# Fill factor at which TM overtakes TE in linewidth sensitivity

A layer of parallel lines with a pitch far below the wavelength has two effective permittivities: one for an electric field along the lines (TE) and one for a field across them (TM). Both rise when the lines get wider. For lossless lines of index $n_1$ and gaps of index $n_2<n_1$, they rise equally fast at the fill factor

$$f^*=\frac{n_1}{n_1+n_2}.$$

TE is more sensitive below this fill, and TM above it.

## Premises and conventions

The lines run along $y$ and repeat along $x$ with pitch $\Lambda$. They have vertical walls and width $w=f\Lambda$, with $0<f<1$. Light of vacuum wavelength $\lambda$ travels along the layer normal $z$. We describe fields inside the layer, so its top and bottom faces do not enter.

Both media are lossless, isotropic and nonmagnetic, with relative permittivities $\varepsilon_1=n_1^2$ and $\varepsilon_2=n_2^2$. Their difference is $\Delta=\varepsilon_1-\varepsilon_2>0$.

We define the sensitivity of an effective permittivity $\varepsilon$ as $S=\partial\varepsilon/\partial f$ at fixed pitch. The change per unit linewidth is then $\partial\varepsilon/\partial w=S/\Lambda$.

## The two-amplitude model

The model takes the static limit $\Lambda/\lambda\to0$ and has two unknowns: a uniform field $E_1$ in the line and a uniform field $E_2$ in the gap. Both point along $y$ for TE and along $x$ for TM. Uniform fields satisfy $\nabla\times\mathbf E=0$ and $\nabla\cdot\mathbf D=0$ within each region, so it remains to match them at the walls.

The mean field $\bar E$ and the effective permittivity are defined by averages over one period:

$$\bar E=fE_1+(1-f)E_2,\qquad \varepsilon\bar E=f\varepsilon_1E_1+(1-f)\varepsilon_2E_2.$$

**TE.** The field is tangential to the walls and therefore continuous. Hence $E_1=E_2=\bar E$ and

$$\varepsilon_{\rm TE}=\varepsilon_2+f\Delta. \tag{1}$$

**TM.** The field is normal to the walls, so continuity of the displacement requires $\varepsilon_1E_1=\varepsilon_2E_2$. With $Q=f\varepsilon_2+(1-f)\varepsilon_1=\varepsilon_1-f\Delta$, the solution is

$$\frac{E_1}{\bar E}=\frac{\varepsilon_2}{Q},\qquad \frac{E_2}{\bar E}=\frac{\varepsilon_1}{Q},\qquad \varepsilon_{\rm TM}=\frac{\varepsilon_1\varepsilon_2}{Q}. \tag{2}$$

## The crossover

Differentiating (1) and (2), with $\partial Q/\partial f=-\Delta$, gives

$$S_{\rm TE}=\Delta,\qquad S_{\rm TM}=\frac{\varepsilon_1\varepsilon_2\,\Delta}{Q^2},\qquad \rho\equiv\frac{S_{\rm TM}}{S_{\rm TE}}=\left(\frac{n_1n_2}{Q}\right)^2. \tag{3}$$

As $f$ goes from 0 to 1, $Q$ falls from $\varepsilon_1$ to $\varepsilon_2$. The ratio $\rho$ therefore rises monotonically from $\varepsilon_2/\varepsilon_1$ to $\varepsilon_1/\varepsilon_2$. It passes through 1 once, where $Q=n_1n_2$:

$$f^*=\frac{n_1^2-n_1n_2}{n_1^2-n_2^2}=\frac{n_1}{n_1+n_2}. \tag{4}$$

At this fill, the line and gap widths are in the ratio $n_1:n_2$. Since $f^*>1/2$, a pattern of equal lines and spaces lies on the TE side.

Both sensitivities in (3) can be written in terms of the fields on the two sides of a wall:

$$S=\Delta\,\frac{E_1E_2}{\bar E^2}.$$

For TE the field factor is 1. For TM the field is below the mean in the line and above it in the gap, and both amplitudes grow with $f$ at fixed $\bar E$. At $f^*$ they are $E_1/\bar E=n_2/n_1$ and $E_2/\bar E=n_1/n_2$, so their product equals the TE value.

Equal slopes also make the difference

$$\varepsilon_{\rm TE}-\varepsilon_{\rm TM}=\frac{f(1-f)\Delta^2}{Q}$$

stationary. Its slope $\Delta(1-\rho)$ changes from positive to negative at $f^*$, so this point is its maximum. There $\varepsilon_{\rm TM}=n_1n_2$ and $\varepsilon_{\rm TE}=n_1^2-n_1n_2+n_2^2$, which differ by $(n_1-n_2)^2$.

## Numbers for model resist lines in air

At $\lambda$ = 500 nm we take a model photoresist with an assumed index $n_1$ = 1.6, and air with an assumed index $n_2$ = 1. Equation (4) gives $f^*$ = 0.6154, and (1) to (3) give the following values for the model.

| $f$ | $\varepsilon_{\rm TE}$ | $\varepsilon_{\rm TM}$ | $S_{\rm TE}$ | $S_{\rm TM}$ | $\rho$ |
|---|---|---|---|---|---|
| 1/4 | 1.390 | 1.180 | 1.560 | 0.848 | 0.544 |
| 1/2 | 1.780 | 1.438 | 1.560 | 1.260 | 0.808 |
| $f^*$ | 1.960 | 1.600 | 1.560 | 1.560 | 1.000 |
| 3/4 | 2.170 | 1.842 | 1.560 | 2.067 | 1.325 |

For an assumed pitch of 50 nm, the model puts the crossover at a linewidth of 30.8 nm. Both permittivities then change by 0.0312 per nanometre of linewidth.

The fill factor $f$ runs from 0 to 1 in the plot, which shows the two sensitivities of (3) for $n_1$ = 1.6 and $n_2$ = 1. The TE sensitivity stays at $\Delta$ = 1.56, while the TM sensitivity rises from 0.61 for vanishing lines to 3.99 for vanishing gaps. The curves cross once, at $f^*$ = 0.6154, and TM is the more sensitive polarization above this fill.

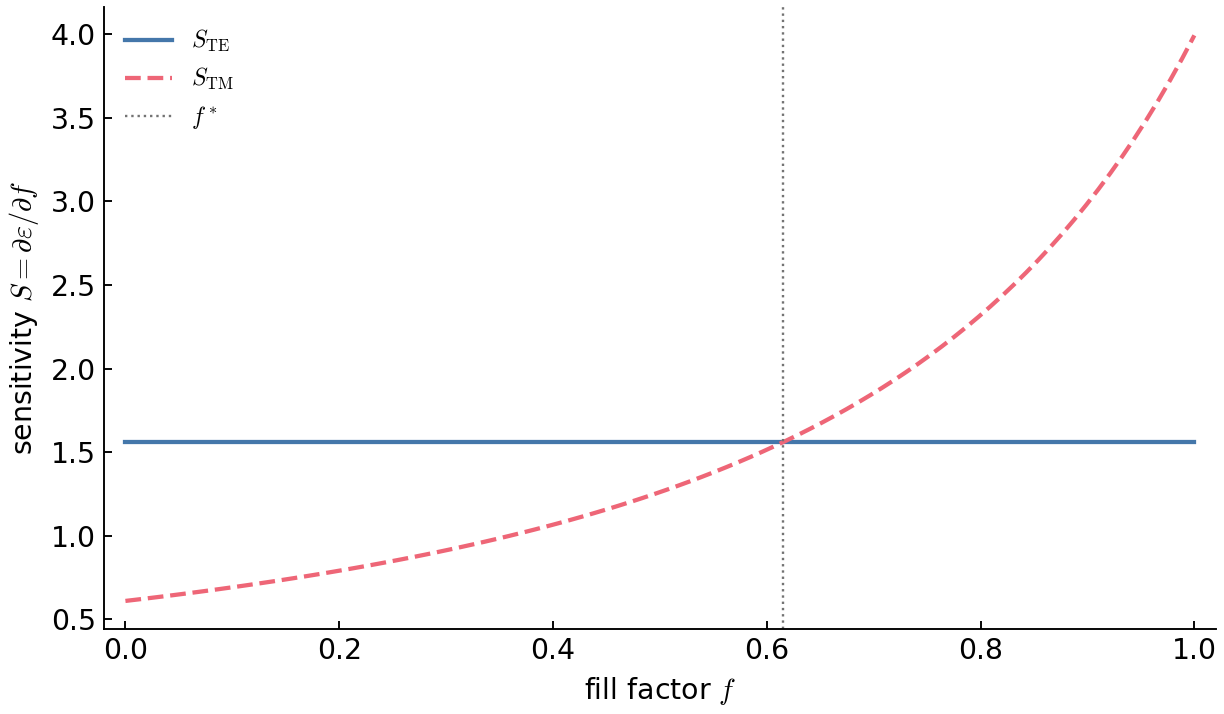

## Permittivity and index cross at different fills

The effective index $\sqrt\varepsilon$ has the slope $S/(2\sqrt\varepsilon)$. The squared ratio of the TM index slope to the TE index slope is therefore

$$H=\rho^2\,\frac{\varepsilon_{\rm TE}}{\varepsilon_{\rm TM}}=\frac{\varepsilon_1\varepsilon_2\,\varepsilon_{\rm TE}}{Q^3}.$$

This function rises monotonically with $f$. It starts at $(\varepsilon_2/\varepsilon_1)^2<1$ and has reached $1+(n_1-n_2)^2/(n_1n_2)>1$ at $f^*$. The index slopes thus become equal at a fill below $f^*$, which for the model resist is 0.5600.

## Comparison with the Maxwell mode

At finite pitch we define $\varepsilon$ through the fundamental mode, whose field varies as $\psi(x)\exp(ik_0\sqrt\varepsilon\,z-i\omega t)$ with $k_0=2\pi/\lambda$. Here $\psi$ is the $y$ component of the electric field for TE and of the magnetic field for TM. In medium $j$, Maxwell's equations give

$$\frac{d^2\psi}{dx^2}+k_0^2(\varepsilon_j-\varepsilon)\psi=0.$$

Both $\psi$ and $p_j^{-1}\,d\psi/dx$ are continuous at the walls, with $p_j=1$ for TE and $p_j=\varepsilon_j$ for TM.

The fundamental mode is periodic, nodeless, and even about the line centre $x=0$ and the gap centre $x=\Lambda/2$. With $a=\sqrt{\varepsilon_1-\varepsilon}$ and $b=\sqrt{\varepsilon-\varepsilon_2}$, it is proportional to $\cos(k_0ax)$ in the line and to $\cosh[k_0b(x-\Lambda/2)]$ in the gap. Matching at $x=f\Lambda/2$ gives

$$\frac{a}{p_1}\tan(\eta fa)=\frac{b}{p_2}\tanh[\eta(1-f)b],\qquad \eta=\frac{\pi\Lambda}{\lambda}. \tag{5}$$

We take $\eta\sqrt\Delta<\pi/2$. As $\varepsilon$ goes from $\varepsilon_2$ to $\varepsilon_1$, the left side then falls to zero while the right side rises from zero, so there is one root in this interval.

Dividing (5) by $\eta$ and expanding gives

$$\frac{fa^2}{p_1}-\frac{(1-f)b^2}{p_2}+\frac{\eta^2}{3}\left[\frac{f^3a^4}{p_1}+\frac{(1-f)^3b^4}{p_2}\right]+O(\eta^4)=0.$$

At $\eta=0$ this is linear in $\varepsilon$, and its solutions are (1) and (2). The root is simple, so by the implicit function theorem it is analytic in $f$ and $\eta^2$. The sensitivities therefore tend to (3) as well.

The next order adds $\eta^2c$ to each permittivity, with

$$c_{\rm TE}=\tfrac13f^2(1-f)^2\Delta^2,\qquad c_{\rm TM}=H\,c_{\rm TE}.$$

Let a prime denote $\partial/\partial f$. At $f^*$ we have $H'=\Delta\,(3n_1^2-2n_1n_2+3n_2^2)/(n_1n_2)^2$, and hence

$$c_{\rm TM}'-c_{\rm TE}'=(H-1)c_{\rm TE}'+H'c_{\rm TE}=\frac{\Delta^2}{3}\,\frac{n_1-n_2}{n_1+n_2}.$$

The sensitivities stay equal if the fill shifts by $\delta f$ such that $S_{\rm TM}'\,\delta f+\eta^2(c_{\rm TM}'-c_{\rm TE}')=0$. Equation (3) gives $S_{\rm TM}'=2\Delta^2/(n_1n_2)$ at $f^*$. Up to terms of order $\eta^4$, the crossover is then

$$f_\times=\frac{n_1}{n_1+n_2}-\frac{\pi^2}{6}\left(\frac{\Lambda}{\lambda}\right)^2\frac{n_1n_2(n_1-n_2)}{n_1+n_2}. \tag{6}$$

The next table gives results for the model resist at three assumed pitches. The permittivities are numerical roots of (5), the ratios $\rho$ follow from its implicit derivative with respect to $f$, and $f_\times$ comes from (6).

| $\Lambda$ (nm) | $\varepsilon_{\rm TE}$ at $f^*$ | $\varepsilon_{\rm TM}$ at $f^*$ | $\rho$ at $f^*$ | $f_\times$ | $\rho$ at $f_\times$ |
|---|---|---|---|---|---|
| two-amplitude model | 1.9600 | 1.6000 | 1 | 0.6154 | 1 |
| 25 | 1.9611 | 1.6014 | 1.00296 | 0.6139 | 1.00001 |
| 50 | 1.9645 | 1.6055 | 1.01190 | 0.6093 | 1.00012 |
| 100 | 1.9778 | 1.6224 | 1.04823 | 0.5911 | 1.00171 |

At each of these pitches TM is already the more sensitive polarization at $f^*$. Moving to $f_\times$ removes more than nine tenths of the departure of $\rho$ from 1. At the 50 nm pitch, (6) lowers the crossover linewidth by 0.30 nm. The shift in fill vanishes as $(\Lambda/\lambda)^2$, so the two-amplitude result $f^*=n_1/(n_1+n_2)$ is the deep-subwavelength limit of the Maxwell crossover for any lossless pair with $n_1>n_2>0$.